# Which film leaks least?

A thin insulating film must hold back electrons. The map compares three materials, using a tunnelling model at 350 K for ideal films without defects. Equivalent oxide thickness (EOT) is the thickness of SiO₂ that would give the same capacitance.

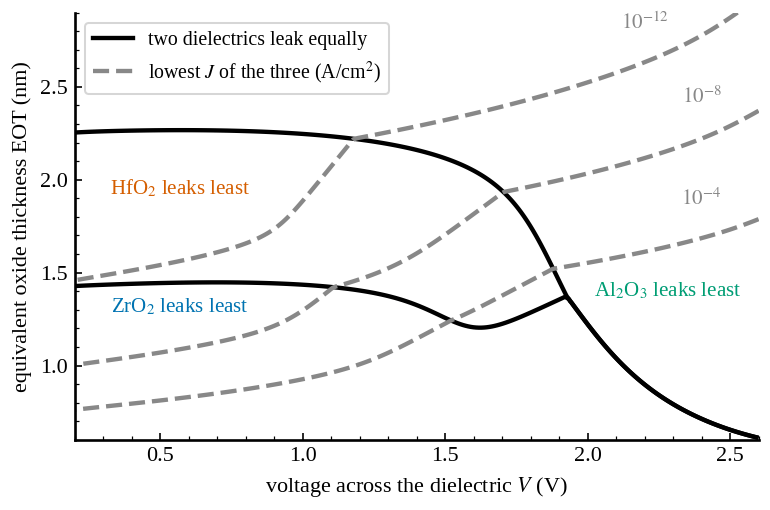

Keep EOT at 1.3 nm and raise the voltage from 0.5 V to 2.3 V. Which materials leak least, in turn?

**A.** ZrO₂, HfO₂, Al₂O₃  
**B.** ZrO₂, Al₂O₃  
**C.** HfO₂, Al₂O₃  
**D.** ZrO₂, HfO₂, ZrO₂, Al₂O₃

**Answer: D.** A horizontal line at 1.3 nm cuts the dip in the lower black curve twice, then meets the Al₂O₃ border. ZrO₂ wins, loses and wins again. At low voltage its thicker film (8.4 against 7.4 nm for HfO₂) protects it. Rising voltage shortens the tunnelling path, and the lower barrier of ZrO₂ (1.34 against 1.56 eV) then lets more thermally excited electrons through. Further up, heat matters less and ZrO₂ narrowly recovers. At the highest voltages, the 2.51 eV barrier of Al₂O₃ decides.

Each other option belongs to a different height on the map:

- **A** misses the second ZrO₂ stretch. It fits 1.4 nm, just above the point where the three regions meet.
- **B** misses HfO₂. It fits 1.1 nm, where the line passes beneath the dip.
- **C** starts in the wrong region. It fits 1.8 nm.

Run time: the run behind this took 0.04 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
